Pair-interaction window for bulk CuPt order

The model and the result

Consider a model of Ga_xIn_(1−x)As in which the arsenic sublattice is inert and the cations occupy a rigid face-centred cubic (fcc) sublattice of cube edge a. The N cation sites lie at r = (a/2)(n₁, n₂, n₃), where the integers n₁, n₂, n₃ have an even sum. The crystal is periodic, with an even number of cubes along each edge, and N is taken to be large. Put s_i = +1 for Ga and s_i = −1 for In. The site average of s_i is m = 2x − 1, so that 1 − m² = 4x(1−x), with 0 < x < 1. The energy is

E = Σ_pairs J_ij s_i s_j,   (1)

with each pair counted once. The coupling is J₁ for the twelve first neighbours, at displacements of the type (a/2)(1, 1, 0), and J₂ for the six second neighbours, at displacements of the type (a/2)(2, 0, 0). All other couplings vanish. A positive coupling favours unlike neighbours.

Four departures from the random alloy are named by their wave vectors k:

Γ, the limit k → 0, is clustering into Ga-rich and In-rich regions.

X, k = (2π/a)(1, 0, 0), is CuAu order, in which (100) planes are alternately Ga-rich and In-rich.

W, k = (2π/a)(1, ½, 0), is chalcopyrite order, in which two Ga-rich (210) planes alternate with two In-rich ones.

L, k = (2π/a)(½, ½, ½), is CuPt order, in which (111) planes are alternately Ga-rich and In-rich. The four body diagonals give four variants.

One instability is said to precede another if it is met at a higher temperature when the random alloy is cooled at fixed x. We show that in mean field, for J₂ > 0, the random alloy becomes unstable against CuPt order at a temperature T_L given by

k_B T_L = 24 x(1−x) J₂,   (2)

where k_B is Boltzmann's constant. This temperature is independent of J₁. The instability precedes every other one if and only if

J₂ > 0 and −J₂ < J₁ < 2J₂.   (3)

First derivation: concentration waves

Take the sites to be statistically independent, with mean values m_i. Site i then holds Ga with probability (1 + m_i)/2, the mean of s_i s_j is m_i m_j, and the entropy is a sum over sites. The free energy is

F = ½ Σ_ij J_ij m_i m_j + k_B T Σ_i g(m_i),   (4)

g(m) = ½(1 + m) ln[½(1 + m)] + ½(1 − m) ln[½(1 − m)].

The double sum runs over i and j separately, and the factor ½ corrects for counting each pair twice. The derivatives of g are g′(m) = artanh m and g″(m) = 1/(1 − m²).

Write m_i = m + δ_i, with Σ_i δ_i = 0 to keep the composition fixed. In the uniform state ∂F/∂m_i has the same value on every site, so the first-order change of F vanishes. To second order,

ΔF = ½ Σ_ij J_ij δ_i δ_j + [k_B T/(8x(1−x))] Σ_i δ_i².

Expand the departure in waves, δ_i = Σ_k A_k exp(ik·r_i), with k in the first Brillouin zone. Reality of δ_i requires A_(−k) to be the complex conjugate of A_k. Fixed composition removes the term k = 0, but in a large crystal wave vectors arbitrarily close to zero remain, and these describe clustering. Because J_ij depends on the separation of the sites alone, the orthogonality of the waves gives

ΔF = (N/2) Σ_k [J(k) + k_B T/(4x(1−x))] |A_k|²,   (5)

where J(k) = Σ_j J_ij exp[ik·(r_j − r_i)]. A wave lowers the free energy when its bracket is negative. A wave with J(k) ≥ 0 is therefore stable at every positive temperature, and a wave with J(k) < 0 becomes unstable below the temperature T(k) given by

k_B T(k) = −4x(1−x) J(k).   (6)

The first instability on cooling belongs to the minimum of J(k).

To evaluate J(k), put c_α = cos(k_α a/2) for the three cube axes α = 1, 2, 3. The four first neighbours (a/2)(±1, ±1, 0) contribute 4J₁c₁c₂. The two second neighbours (a/2)(±2, 0, 0) contribute 2J₂ cos(k₁a) = J₂(4c₁² − 2). Adding the other orientations gives

J(k) = 4J₁P + 4J₂C − 6J₂,   (7)

P = c₁c₂ + c₂c₃ + c₃c₁,   C = c₁² + c₂² + c₃².

At the four named points this yields:

Γ: (c₁, c₂, c₃) = (1, 1, 1), J(Γ) = 12J₁ + 6J₂.

X: (c₁, c₂, c₃) = (−1, 1, 1), J(X) = −4J₁ + 6J₂.

W: (c₁, c₂, c₃) = (−1, 0, 1), J(W) = −4J₁ + 2J₂.

L: (c₁, c₂, c₃) = (0, 0, 0), J(L) = −6J₂.

The L wave has an instability when J₂ > 0, and inserting J(L) in (6) gives (2). The coupling J₁ drops out because P vanishes at L.

The inequality J(L) < J(Γ) requires J₁ > −J₂. The inequality J(L) < J(W) requires J₁ < 2J₂. The inequality J(L) < J(X) requires J₁ < 3J₂, which for positive J₂ follows from the condition at W. Thus (3) is necessary.

To prove it sufficient, L must be compared with every wave vector of the zone. Introduce

S = c₁ + c₂ + c₃,   D = (c₁ − c₂)² + (c₂ − c₃)² + (c₃ − c₁)².

Since S² = C + 2P and D = 2C − 2P, we have C = (S² + D)/3 and P = (2S² − D)/6. Equation (7) becomes

J(k) − J(L) = (4/3)(J₁ + J₂) S² + (2/3)(2J₂ − J₁) D.   (8)

Inside the window (3) both coefficients are positive. The right side is then positive unless S = D = 0, that is, unless all three c_α vanish. This happens when each component of k is an odd multiple of π/a, and up to reciprocal lattice vectors these are the four L points. They are the sole minima of J(k), which completes the proof.

The same algebra identifies the first instability outside the window, for J₂ > 0. If J₁ < −J₂, the coefficient of S² in (8) is negative and that of D is positive. The point Γ has both the largest S², namely 9, and D = 0, so clustering comes first. If J₁ > 2J₂, rearrange (7) as

J(k) − J(W) = 4(J₁ − 2J₂)(1 + P) + 4J₂S².   (9)

P is linear in each c_α, so its least value for |c_α| ≤ 1 occurs at a corner of that cube, where P is 3 or −1. Both terms of (9) are therefore non-negative, and W comes first.

The flat line T_L lies highest only inside the window (3): the clustering line overtakes it at J₁ = −J₂ and the chalcopyrite line at J₁ = 2J₂, while the CuAu line is never on top. The curves are the temperatures (6) of the four named waves against J₁, for x = 0.47 and an assumed J₂ = 1 meV, with a wave that has no instability drawn at zero. At each J₁ the highest curve is the instability met first on cooling.

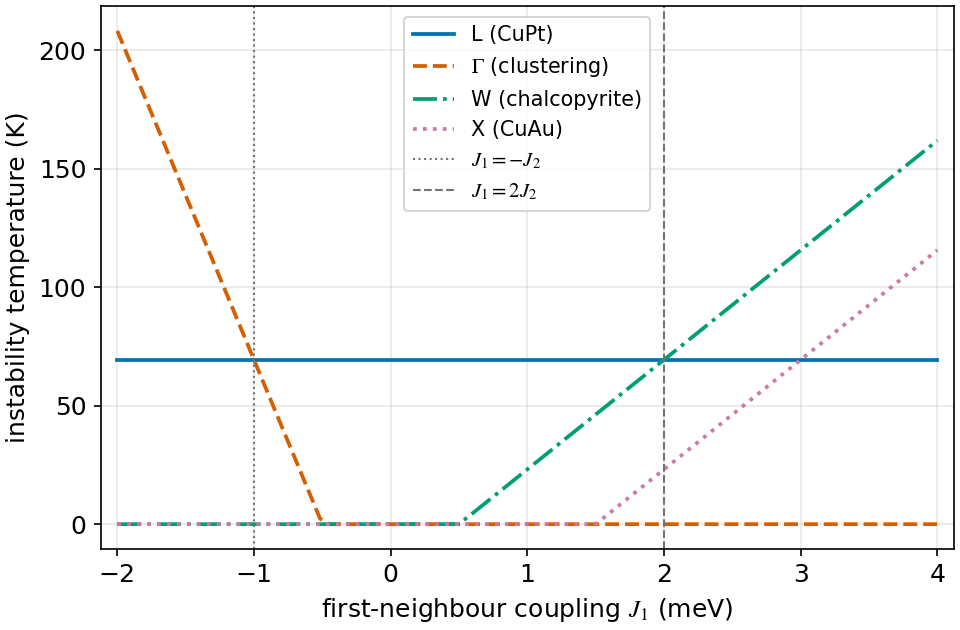

Second derivation: molecular fields and octahedra

This route works in real space with a self-consistency condition. Let each site exchange atoms with a reservoir, and let h be half the chemical potential of Ga minus half that of In. The terms of E − hΣ_i s_i that contain s_i are s_i(Σ_j J_ij s_j − h). Replace the neighbours by their mean values, so that site i feels the molecular field φ_i = Σ_j J_ij m_j. The Boltzmann weights of s_i = ±1 then give m_i = tanh[(h − φ_i)/(k_B T)], or

k_B T artanh m_i = h − φ_i.   (10)

The value of h is adjusted to keep the site average of m_i equal to m. The uniform state solves (10) at every temperature. We locate an instability as a temperature at which (10), linearised about that state, acquires a non-zero solution at fixed composition.

Label the (111) planes by the integer p = (n₁ + n₂ + n₃)/2. CuPt order has m_i = m + η on even planes and m_i = m − η on odd planes, where η is the order parameter. Six first neighbours, of the type (a/2)(1, −1, 0), lie in the plane of the site. The other six, of the type ±(a/2)(1, 1, 0), lie in the two adjacent planes. All six second neighbours lie in the adjacent planes. With the upper sign for even planes, the fields are

φ_± = 6J₁(m ± η) + 6J₁(m ∓ η) + 6J₂(m ∓ η) = (12J₁ + 6J₂)m ∓ 6J₂η.

The first neighbours exert the same field on both kinds of plane. The sum of the two equations (10) fixes h, and their difference is

k_B T [artanh(m + η) − artanh(m − η)] = 12J₂η.   (11)

The bracket has the sign of η, so an ordered solution at positive temperature requires J₂ > 0. As η → 0 the bracket tends to 2η/(1 − m²). The ordered branch therefore meets the uniform solution at k_B T = 6J₂(1 − m²) = 24x(1−x)J₂, which is (2).

It remains to find when no other pattern appears earlier. Put m_i = m + δ_i with Σ_i δ_i = 0, and linearise (10). Every row of the matrix J_ij has the same sum, so summing the linearised equations over i shows that h does not change in first order. What remains is

Σ_j J_ij δ_j = −[k_B T/(4x(1−x))] δ_i.

Multiplying by δ_i and summing gives

k_B T = −8x(1−x) Q / Σ_i δ_i²,   Q = Σ_pairs J_ij δ_i δ_j.   (12)

The linearised equation is an eigenvalue problem for a real symmetric matrix. By the Rayleigh–Ritz theorem, the highest temperature at which it has a solution is the maximum of (12) over all non-zero patterns of zero sum. We therefore need a lower bound on Q.

The N points (a/2)(n₁, n₂, n₃) with odd n₁ + n₂ + n₃ are the centres of octahedra. Each octahedron has six cation sites as vertices, at distance a/2 from its centre along the cube axes. Its twelve edges are first-neighbour pairs and its three diagonals are second-neighbour pairs. The crystal has 6N first-neighbour pairs and 3N second-neighbour pairs, so each edge is shared by two octahedra and each diagonal belongs to one. Each site is a vertex of six octahedra.

In a given octahedron, let u_α be the sum of the two values of δ at the ends of the diagonal along axis α. The products over the twelve edges add up to u₁u₂ + u₂u₃ + u₃u₁, and they enter Q with weight J₁/2. The product along a diagonal with end values δ and δ′ is ½(u_α² − δ² − δ′²), and it enters with weight J₂. Summed over all octahedra, the single-site squares give −3J₂Σ_i δ_i². Hence

Q = −3J₂ Σ_i δ_i² + Σ_octahedra w,   (13)

w = ½J₁(u₁u₂ + u₂u₃ + u₃u₁) + ½J₂(u₁² + u₂² + u₃²).

Completing the squares gives

w = (1/6)(J₁ + J₂)(u₁ + u₂ + u₃)² + (1/12)(2J₂ − J₁)[(u₁ − u₂)² + (u₂ − u₃)² + (u₃ − u₁)²].   (14)

Inside the window (3), w ≥ 0 for every octahedron. Then Q ≥ −3J₂Σ_i δ_i², and (12) shows that no pattern appears above T_L.

Equality requires u₁ = u₂ = u₃ = 0 in every octahedron, which means that δ changes sign under each step a along a cube axis. The fcc lattice consists of four simple cubic lattices, so such a pattern is fixed by its values on the four sites with (n₁, n₂, n₃) = (0, 0, 0), (1, 1, 0), (1, 0, 1) and (0, 1, 1). On these sites the four CuPt variants have the signs (+, −, −, −), (+, +, +, −), (+, +, −, +) and (+, −, +, +). Each variant changes sign under a step a, and the four sign vectors are orthogonal. Every pattern that appears at T_L is thus a combination of CuPt variants, and (3) is sufficient.

For necessity, try patterns with δ_i = ±ε and a common value of w in the octahedra. For these, (12) and (13) give k_B T = 8x(1−x)(3J₂ − w/ε²), which exceeds k_B T_L when w is negative.

For clustering, divide the crystal into two thick slabs with δ = +ε and δ = −ε. The fraction of octahedra at the interfaces tends to zero as N grows. All the others have u₁ = u₂ = u₃ = ±2ε, so w = 6(J₁ + J₂)ε².

For chalcopyrite order, take δ = +ε where 2n₁ + n₂ is 0 or 1 modulo 4, and δ = −ε elsewhere. Every octahedron has (u₁, u₂, u₃) = ±(−2ε, 0, 2ε), so w = 2(2J₂ − J₁)ε².

For CuAu order, take δ = +ε for even n₁ and δ = −ε for odd n₁. Every octahedron has (u₁, u₂, u₃) = ±(−2ε, 2ε, 2ε), so w = 2(3J₂ − J₁)ε².

Clustering ties with or precedes CuPt order when J₁ ≤ −J₂, and chalcopyrite order does so when J₁ ≥ 2J₂. CuAu order does so when J₁ ≥ 3J₂, which already lies outside the window. This establishes (3) a second time.

What each route assumes

Both routes start from (1): a rigid lattice without a surface, two pair couplings that do not depend on composition or temperature, and no further elastic or many-site energy. Both treat the cations as free to reach equilibrium at fixed overall composition. The result is a statement about bulk equilibrium under these premises.

The first route assumes that the probability of a configuration is a product of single-site probabilities. It uses translational invariance to separate the second-order free energy into independent waves. Equations (5) and (6) make no use of the range of the couplings; the restriction to two shells enters at (7).

The second route assumes that each site responds to the mean values of its neighbours. It needs neither an entropy function nor a Fourier transform. It uses instead the fact that every coupled pair is an edge or a diagonal of an octahedron, so the restriction to two shells is built into (13).

The two statistical premises are equivalent, since making F − hΣ_i m_i stationary reproduces (10). The agreement of the routes therefore checks the counting and the algebra within one mean-field approximation. Each route also gives a consequence of its own.

The identity (13) holds for any numbers δ_i and involves no statistical premise. Putting δ_i = s_i gives E ≥ −3NJ₂ for every configuration inside the window. At x = ½ perfect CuPt order attains this bound and is a ground state. The four free signs give sixteen ground states, of which eight are the four variants, each with either choice of Ga planes. For J₁ < −J₂ or J₁ > 2J₂, the slab pattern or the chalcopyrite pattern with ε = 1 has a lower energy. At x = ½ the edges of the window thus hold for the ground state without the mean-field approximation.

The free energy (4) extends the first route to finite amplitudes. Both derivations test infinitesimal departures, so T_L is a limit of stability. At any profile m_i, however, the matrix of second derivatives of F is J_ij plus a diagonal matrix with entries k_B T/(1 − m_i²) ≥ k_B T. Its eigenvalues are at least k_B T + J_min, where J_min is the least value of J(k). For k_B T > −J_min the free energy is strictly convex, and the uniform state is its unique minimum at fixed composition. Let T_t be the temperature at which the uniform state first ceases to be the global minimum on cooling. Inside the window J_min = −6J₂, so

24x(1−x)J₂ ≤ k_B T_t ≤ 6J₂.   (15)

At x = ½ the bounds coincide, and T_L is the mean-field transition temperature.

A GaInAs model with weak second-neighbour coupling

For negative J₁ the window requires J₂ > |J₁|, and for positive J₁ it requires J₂ > J₁/2. A second-neighbour coupling with J₂ ≤ |J₁|/2 therefore cannot make CuPt order the first instability, whichever sign J₁ has.

Take x = 0.47, an assumed J₂ = 1 meV, and the four assumed values of J₁ in the table. The temperatures follow from (6) and belong to the model. The entry "none" means that J(k) is positive.

J₁ (meV) | T_Γ (K) | T_X (K) | T_W (K) | T_L (K) | first instability
−5 | 624 | none | none | 69.4 | clustering
−0.8 | 41.6 | none | none | 69.4 | CuPt
1.8 | none | 13.9 | 60.1 | 69.4 | CuPt
5 | none | 162 | 208 | 69.4 | chalcopyrite

The first and last rows have weak second-neighbour coupling in the sense just given. The middle rows lie inside the window, and for them (15) places T_t between 69.4 K and 69.6 K.

The lower edge of the window can be expressed through the energy of mixing. The random alloy has energy ½J(Γ)m² per cation, and either pure compound has ½J(Γ). The difference is Ωx(1−x), with Ω = −2J(Γ) = −24J₁ − 12J₂. Equation (6) becomes k_B T_Γ = 2Ωx(1−x), and the condition J₁ > −J₂ becomes J₂ > Ω/12. The first row has Ω = 108 meV. At that energy of mixing, CuPt order precedes clustering when J₂ exceeds 9 meV.

Finally, take a growth temperature of 900 K. The largest value of −J_min/k_B among the four rows is 627 K, which is lower, so in all four models the random alloy is the mean-field bulk equilibrium state during growth. By (2), raising T_L to this growth temperature would require J₂ = 13.0 meV.